# Event rate of a temporal-contrast pixel with a refractory time

**Result.** A pixel reports a change of log intensity by an event each time the change since its last reference reaches a threshold $h$. After each event its differencer is held in reset for a time $t_r$. If the log intensity changes at a steady rate $g\neq 0$, the events come at the rate

$$f=\frac{1}{h/|g|+t_r}.$$

A decoder that counts $h$ for each event recovers, over whole cycles, the fraction

$$\rho=\frac{1}{1+|g|\,t_r/h}$$

of the true change.

**Conventions.** The photocurrent is $I(t)$, and $L=\ln(I/I_0)$ with a fixed reference current $I_0$, so $L$ is a pure number and $g=dL/dt$ has the unit 1/s. The threshold $h>0$ is the same for both signs of change. An event carries the sign of the change. The hold begins at the event and ends at the release, and the value of $L$ at the release is the next reference. The pixel is called armed when it is not held.

**Premises.** The front end follows $L$ without lag, dark current and noise are zero, the comparator acts without delay, and $t_r$ is the same after each event.

## Problem 1. From a voltage threshold to a contrast threshold

A logarithmic front end delivers $V=V_0+aL$. It drives an input capacitor $C_1$ into the summing node of an ideal inverting amplifier, which keeps that node at a constant voltage $V_x$. A capacitor $C_2$ connects the node to the output, and a reset switch lies in parallel with $C_2$. The comparator fires when the output has moved by $V_\mathrm{th}$ in either direction from its reset value. Find $h$, and the intensity ratio that one event stands for.

### Solution

**Answer.**

$$h=\frac{C_2}{C_1}\,\frac{V_\mathrm{th}}{a},\qquad \frac{I_\mathrm{event}}{I_\mathrm{release}}=e^{\pm h}.$$

**Proof.** While the switch is closed, the output equals $V_x$ and $C_2$ carries no charge. Let the switch open at time $t_0$. From then on the summing node is isolated, and the charge on the plates joined to it is conserved:

$$C_1(V_x-V)+C_2(V_x-V_\mathrm{out})=\text{const}.$$

Since $V_x$ is constant, the changes since $t_0$ obey $C_1\,\Delta V+C_2\,\Delta V_\mathrm{out}=0$. With $\Delta V=a\,[L(t)-L(t_0)]$ this gives

$$\Delta V_\mathrm{out}=-\frac{C_1}{C_2}\,a\,[L(t)-L(t_0)].$$

The condition $|\Delta V_\mathrm{out}|=V_\mathrm{th}$ is therefore $|L(t)-L(t_0)|=h$ with the stated $h$. Because $L(t)-L(t_0)=\ln[I(t)/I(t_0)]$, the intensity has then changed by the factor $e^{h}$ or $e^{-h}$. The reference current $I_0$ cancels, so the same ratio triggers an event in a bright scene and in a dim one.

**Numbers.** Take a model pixel with an assumed front-end slope $a=$ 40 mV per unit of $L$, an assumed capacitor ratio $C_1/C_2=$ 20 and an assumed comparator threshold of 160 mV. Then $h=$ 0.200. One event of positive sign stands for an intensity ratio of 1.22, and one of negative sign for 0.819.

## Problem 2. The cycle and its rate

The log intensity changes at a steady rate $g$. Find the time between successive events and the event rate. Find also the limits of the rate for slow and fast change, and the value of $|g|$ at which the rate is half its upper limit.

### Solution

**Answer.** The interval is

$$\Delta=\frac{h}{|g|}+t_r,\qquad f=\frac1\Delta=\frac{|g|}{h+|g|\,t_r}.$$

For $|g|\,t_r/h\to0$ the rate approaches $|g|/h$, in the sense that the ratio of the two tends to 1. For $|g|\to\infty$ it tends to $1/t_r$. It is half of this limit at $|g|=h/t_r$.

**Proof.** Let an event occur at time $t_k$. The pixel is held until $t_k+t_r$, and its reference then becomes $L(t_k+t_r)$. At a later time $t$ the differencer sees

$$|L(t)-L(t_k+t_r)|=|g|\,(t-t_k-t_r).$$

This reaches $h$ at $t_{k+1}=t_k+t_r+h/|g|$. The interval does not depend on $k$, so the events are periodic and their rate is $1/\Delta$.

Division of $f$ by $|g|/h$ gives $1/(1+|g|\,t_r/h)$, which tends to 1 when $|g|\,t_r/h\to0$. For $|g|\to\infty$ the term $h/|g|$ vanishes and $f\to1/t_r$. The derivative

$$\frac{df}{d|g|}=\frac{h}{(h+|g|\,t_r)^2}$$

is positive, so the rate rises steadily towards this limit. Setting $f=1/(2t_r)$ gives $h/|g|=t_r$, which is the stated half-way point.

**Numbers.** With an assumed hold of 0.5 ms the model pixel has an upper limit of 2000 events per second. It gives half that rate at $|g|=$ 400 s$^{-1}$.

The event rate $f$ of the model pixel is plotted against $|g|$ on logarithmic axes, with $h=$ 0.200 and $t_r=$ 0.5 ms held fixed, together with its limits for slow and fast change. It follows $|g|/h$ at slow change and levels off towards $1/t_r$ at fast change. The two limits cross at $|g|=h/t_r$, where the actual rate is half of either.

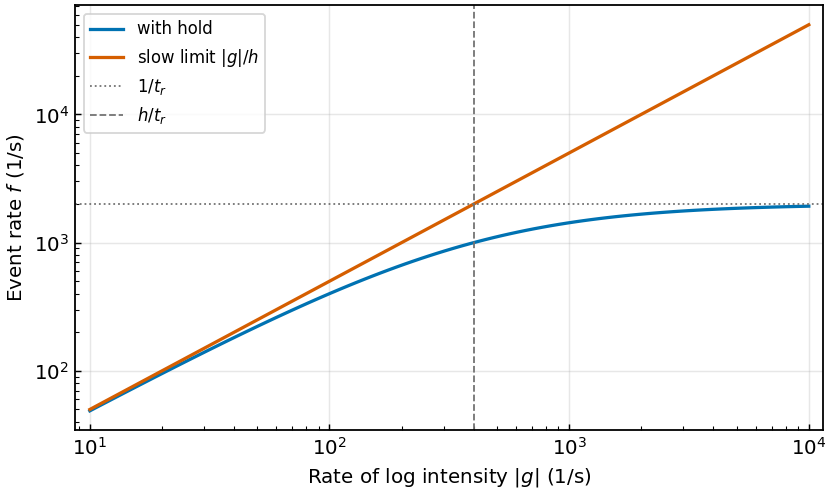

## Problem 3. The recovered fraction and its correction

A decoder adds $+h$ for each positive event and $-h$ for each negative one. For steady $g$, find the fraction of the true change that it recovers over a whole cycle. Then show how the true rate follows from the measured interval, and how a small timing error enters.

### Solution

**Answer.** The recovered fraction is

$$\rho=\frac{1}{1+|g|\,t_r/h}=1-f\,t_r .$$

The true rate and the true change over one interval are

$$|g|=\frac{h}{\Delta-t_r},\qquad |\Delta L|=\frac{h\,\Delta}{\Delta-t_r}.$$

To first order, an error $\delta\Delta$ of the interval gives

$$\frac{\delta|g|}{|g|}=-\frac{\delta\Delta}{\Delta-t_r}=-\frac1\rho\,\frac{\delta\Delta}{\Delta}.$$

**Proof.** From one event to the next, $L$ changes in magnitude by $|g|\,\Delta=h+|g|\,t_r$. The part $|g|\,t_r$ passes during the hold. It is absorbed in the new reference and leaves no trace in the output. The decoder adds $h$, so

$$\rho=\frac{h}{h+|g|\,t_r}=\frac{1}{1+|g|\,t_r/h}.$$

The same fraction is the share of the cycle during which the pixel is armed: $(\Delta-t_r)/\Delta=1-f\,t_r$.

Solving $\Delta=h/|g|+t_r$ for $|g|$ gives the corrected rate, and multiplication by $\Delta$ gives the corrected change. The logarithm of the corrected rate is $\ln h-\ln(\Delta-t_r)$. Its derivative with respect to $\Delta$ is $-1/(\Delta-t_r)$, which is the first form of the error formula. Inserting $\Delta-t_r=\rho\,\Delta$ gives the second. The correction thus restores the lost part of the change, and it multiplies the relative timing error by $1/\rho$.

## Problem 4. A ramp of finite length

Before $t=0$ the log intensity is constant and the pixel is armed. From $t=0$ to $t=T$ it changes at the steady rate $g$, and afterwards it is constant again. The total change has the magnitude $\Lambda=|g|\,T$. Find the number $N$ of events, counting one that falls at $t=T$, and bound the difference between the decoded change $Nh$ and $\rho\Lambda$.

### Solution

**Answer.**

$$N=\left\lfloor\frac{\Lambda+|g|\,t_r}{h+|g|\,t_r}\right\rfloor,\qquad -\rho h<Nh-\rho\Lambda\le(1-\rho)h .$$

**Proof.** The reference at $t=0$ is the initial value of $L$, and no hold precedes the first event. It therefore comes at $t_1=h/|g|$. Each later event follows after $\Delta$, so

$$t_n=\frac{nh}{|g|}+(n-1)\,t_r .$$

The condition $t_n\le T$, multiplied by $|g|$, reads $n\,(h+|g|\,t_r)\le\Lambda+|g|\,t_r$. The largest integer that satisfies it is the stated $N$. After $T$ the log intensity is constant. An armed pixel then keeps a difference below $h$, and a held pixel is released with a difference that stays zero. No further event occurs.

For the bound, write $p=h+|g|\,t_r$, so that $\rho=h/p$ and $|g|\,t_r/p=1-\rho$. The floor function gives

$$\frac{\Lambda}{p}+(1-\rho)-1<N\le\frac{\Lambda}{p}+(1-\rho).$$

Subtract $\Lambda/p$ and multiply by $h$. Since $h\Lambda/p=\rho\Lambda$, the stated bound follows.

**Consequences.** The decoded change differs from $\rho\Lambda$ by less than one threshold. Division by $\Lambda$ shows that $Nh/\Lambda\to\rho$ when the ramp grows longer at fixed $g$. For a short ramp the ratio can differ from $\rho$: with $\Lambda=h$ there is one event, and the whole change is recovered.

## Problem 5. A rate that varies during the cycle

Let $L$ change in one direction, with a continuous rate whose magnitude stays between $g_1>0$ and $g_2\ge g_1$. Bound the interval between two successive events and the fraction of the change that is recovered over it.

### Solution

**Answer.**

$$\frac{h}{g_2}+t_r\le\Delta\le\frac{h}{g_1}+t_r,\qquad
\frac{1}{1+g_2t_r/h}\le\rho_\mathrm{cycle}\le\frac{1}{1+g_1t_r/h}.$$

**Proof.** Let the events occur at $t_k$ and $t_{k+1}$. During the armed part the change has the magnitude

$$\int_{t_k+t_r}^{t_{k+1}}|g(t)|\,dt=h .$$

The integral lies between $g_1(\Delta-t_r)$ and $g_2(\Delta-t_r)$, which gives the bounds on $\Delta$. During the hold the change has the magnitude

$$\lambda=\int_{t_k}^{t_k+t_r}|g(t)|\,dt,\qquad g_1t_r\le\lambda\le g_2t_r .$$

The full change over the cycle is $h+\lambda$, because both parts have the same sign. The recovered fraction is $h/(h+\lambda)$. It falls as $\lambda$ rises, so the bounds on $\lambda$ give the bounds on the fraction. For $g_1=g_2=|g|$ both bounds coincide and return the result of Problem 3.

## Problem 6. A soft shadow edge over a conveyor line

The model pixel of Problems 1 and 2 views a fixed point above a conveyor belt of uniform reflectance, so the motion of the belt leaves the signal unchanged. The photocurrent is proportional to the illuminance at that point. A soft shadow edge of width $w=$ 20 mm sweeps over the point at $v=$ 2 m/s, from the bright side to the dark side. The bright side has $C=$ 4 times the illuminance of the dark side. Across the edge the logarithm of the illuminance falls linearly with position, and outside the edge the illuminance is constant. The pixel is armed when the edge arrives.

1. Find the event rate, the number of events and the decoded change.
2. Correct the decoded change with the measured intervals.
3. Find the longest hold, and for the present hold the highest edge speed, at which the recovered fraction over whole cycles is at least 0.9.
4. Replace the profile by one in which the illuminance itself falls linearly between the same end values. Bound the recovered fraction.

### Solution

**Answer to part 1.** The events come at 515 s$^{-1}$ while the edge passes. There are 5 of them, all negative, and they report a drop of 1 in $L$ where the true drop is 1.39.

**Proof.** The edge takes $T=w/v=$ 10 ms to pass, and $L$ falls by $\Lambda=\ln C$. Hence

$$g=-\frac{v}{w}\ln C,$$

with magnitude 139 s$^{-1}$. The armed time per cycle is $h/|g|=$ 1.44 ms, and the hold lengthens the interval to $\Delta=$ 1.94 ms. Its inverse is the stated rate. Without a hold the rate would be $|g|/h=$ 693 s$^{-1}$. The recovered fraction over whole cycles is $\rho=$ 0.743.

Problem 4 gives $N$ from the floor of 5.40. The events fall as follows.

| Event | Time after arrival of the edge (ms) | True drop in $L$ | Decoded drop |
|---|---|---|---|
| 1 | 1.44 | 0.200 | 0.200 |
| 2 | 3.39 | 0.469 | 0.400 |
| 3 | 5.33 | 0.739 | 0.600 |
| 4 | 7.27 | 1.01 | 0.800 |
| 5 | 9.21 | 1.28 | 1 |

The first row shows no loss, since no hold precedes it. Each later row adds a loss of $|g|\,t_r=$ 0.0693. Read as a ratio of illuminances, the decoded drop is $e^{Nh}=$ 2.72 instead of 4.

**Answer to part 2.** The corrected drop up to the last event is 1.28, which equals the true drop at that moment.

**Proof.** The first event stands for $h$. Each of the $N-1$ intervals stands for $h\Delta/(\Delta-t_r)$ by Problem 3, so the corrected drop is

$$h+(N-1)\,\frac{h\,\Delta}{\Delta-t_r}=h+(N-1)(h+|g|\,t_r)=|g|\,t_N .$$

The rest of the drop, 0.109, occurs after the last event and produces no further one. An assumed error of 0.01 ms in a measured interval changes the corrected rate, to first order, by 0.69 % in magnitude.

**Answer to part 3.** The hold may last at most 0.160 ms at the given speed. With the present hold the edge may move at most at 0.641 m/s.

**Proof.** Let $\rho_0$ be the required fraction. The condition $\rho\ge\rho_0$ is equivalent to

$$\frac{|g|\,t_r}{h}\le\frac1{\rho_0}-1 .$$

With $|g|=(v/w)\ln C$ this becomes

$$v\,t_r\le\left(\frac1{\rho_0}-1\right)\frac{h\,w}{\ln C}.$$

The product $v\,t_r$ is the distance that the edge travels during one hold. Division of the right-hand side by $v$ gives the longest hold, and division by $t_r$ gives the highest speed.

**Answer to part 4.** Over each full cycle within the edge, the recovered fraction lies between 0.571 and 0.842. Over the first full cycle it is 0.810.

**Proof.** The photocurrent now falls as $I(t)=I_b\,[1-(1-1/C)\,t/T]$, where $I_b$ is its value on the bright side. The magnitude of the log rate is

$$|g(t)|=\frac{(1-1/C)/T}{1-(1-1/C)\,t/T}.$$

It rises from $g_1=(1-1/C)/T$ at the bright end to $g_2=(C-1)/T$ at the dark end, that is, from 75 to 300 s$^{-1}$. Problem 5 turns these two values into the stated bounds.

For the first full cycle, the first event occurs at $I=I_b\,e^{-h}$. During the following hold the photocurrent falls by $I_b(1-1/C)\,t_r/T$. The log change lost in the hold is therefore

$$\lambda=-\ln\!\left[1-\left(1-\frac1C\right)\frac{t_r}{T}\,e^{h}\right],$$

and the fraction $h/(h+\lambda)$ has the stated value. With this profile the loss per hold grows towards the dark end, because the same fall of photocurrent is then a larger part of what remains.